# When an interfacial oxide thickens during silicide growth

Cobalt crosses an interfacial oxide and then a growing silicide layer to react at the silicon. Let $x$ be the silicide thickness and $w$ the oxide thickness. If $w$ keeps its initial value $w_0$, growth obeys

$$x^2+2pw_0x=Kt,\qquad p=\frac{P_s}{P_b}.$$

Here $P_s$ and $P_b$ are the cobalt permeabilities of silicide and barrier, and $K$ is the parabolic constant without a barrier. The assumption examined here is the constant thickness $w=w_0$.

## Where the assumption enters

Take planar layers at constant temperature, with local equilibrium at the interfaces and no cobalt storage in the layers. The same flux $J$ then crosses both. With permeability defined by $J=P\,\Delta\mu/\text{thickness}$, the chemical-potential drops add:

$$\Delta\mu=J\left(\frac{x}{P_s}+\frac{w}{P_b}\right),\qquad J=\frac{P_s\Delta\mu}{x+pw}.$$

Let each arriving cobalt atom form a silicide volume $\Omega$. For constant permeabilities and constant total $\Delta\mu$,

$$\frac{dx}{dt}=\Omega J=\frac{K}{2(x+pw)},\qquad K=2\Omega P_s\Delta\mu.$$

Up to this point, $w$ may vary. Setting $w=w_0$ and integrating from $x=0$ at $t=0$ gives the fixed-barrier law.

## Letting the barrier grow

Suppose the cobalt source contains oxygen, which is left behind as cobalt departs and joins the barrier. Let $N_r$ be the number of oxygen atoms rejected per volume of silicide formed, and $N_b$ the oxygen density of the barrier. If the added barrier has the same permeability as the original, oxygen conservation gives

$$N_b\,dw=N_r\,dx,\qquad w=w_0+sx,\qquad s=\frac{N_r}{N_b}.$$

Integrating the rate equation again yields

$$(1+sp)x^2+2pw_0x=Kt.$$

For $w_0=0$ this is the pure snowplough: growth stays parabolic, with constant $K/(1+sp)$.

To find the first correction at fixed time, write $x=x_f+sx_1+\dots$, where $x_f$ solves the fixed-barrier law. The terms linear in $s$ give

$$2(x_f+pw_0)x_1+px_f^2=0,$$

so the fractional thickness change is

$$\boxed{\frac{x-x_f}{x_f}\approx-\frac{sp}{2}\,\frac{x_f}{x_f+pw_0}}$$

The right-hand side can be factored as

$$-\frac12\left(\frac{sx_f}{w_0}\right)\left(\frac{pw_0}{x_f+pw_0}\right).$$

The first bracket is the fractional thickening of the oxide. The second is the oxide's share of the diffusion resistance. The factor $1/2$ arises because the added oxide builds up in proportion to $x$: $\int_0^{x_f}sx\,dx=sx_f^2/2$.

## Size for cobalt through a chemical oxide

Consider a model SiO₂ film on Si with assumed values $w_0=$ 1 nm, $p=$ 50 and $K=$ 10 nm²/s. Assume also $N_r=$ 10²⁰ cm⁻³ and $N_b=$ 5 × 10²² cm⁻³, so $s=$ 0.00200. The anneal lasts 750 s.

| Quantity | Model value |
|---|---:|
| Silicide thickness, fixed oxide | 50 nm |
| Thickness loss, first correction | 1.25 nm |
| Fractional loss, first correction | 2.50 % |
| Thickness loss, full quadratic | 1.20 nm |

By the end of the anneal, the oxide has gained 9.76 % of its initial thickness. The fractional silicide loss is smaller than this gain because the silicide carries part of the resistance and the added oxide was thinner earlier in the anneal.

How well does the first correction hold when more oxygen is rejected? The plot shows the fractional silicide loss against $N_r$ after 750 s, with $w_0=$ 1 nm, $p=$ 50, $K=$ 10 nm²/s and $N_b=$ 5 × 10²² cm⁻³ held fixed. The two curves nearly coincide at the model value, but the full result then bends below the straight line of the first correction, which increasingly overestimates the loss.

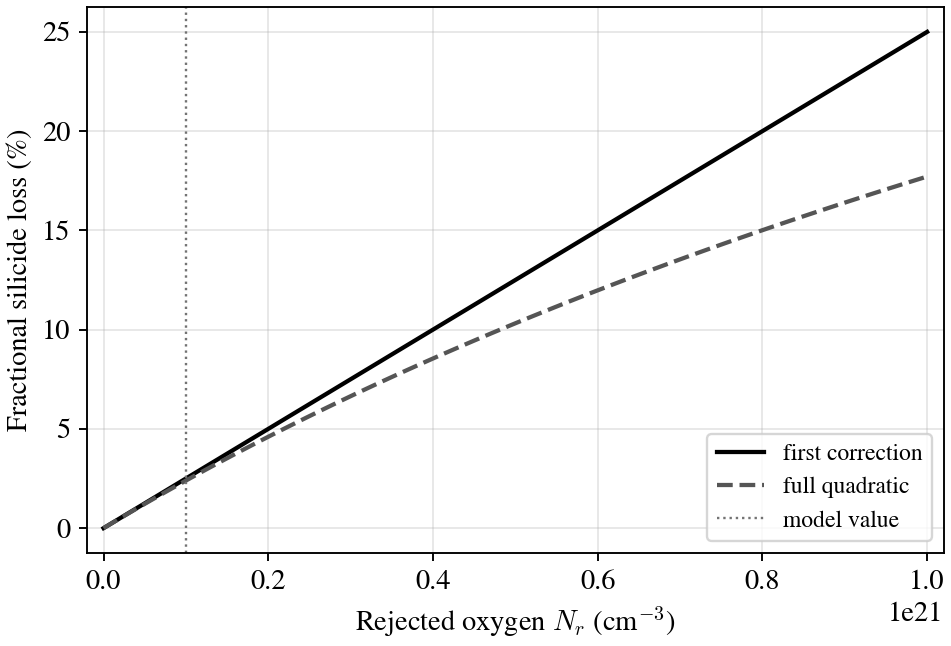

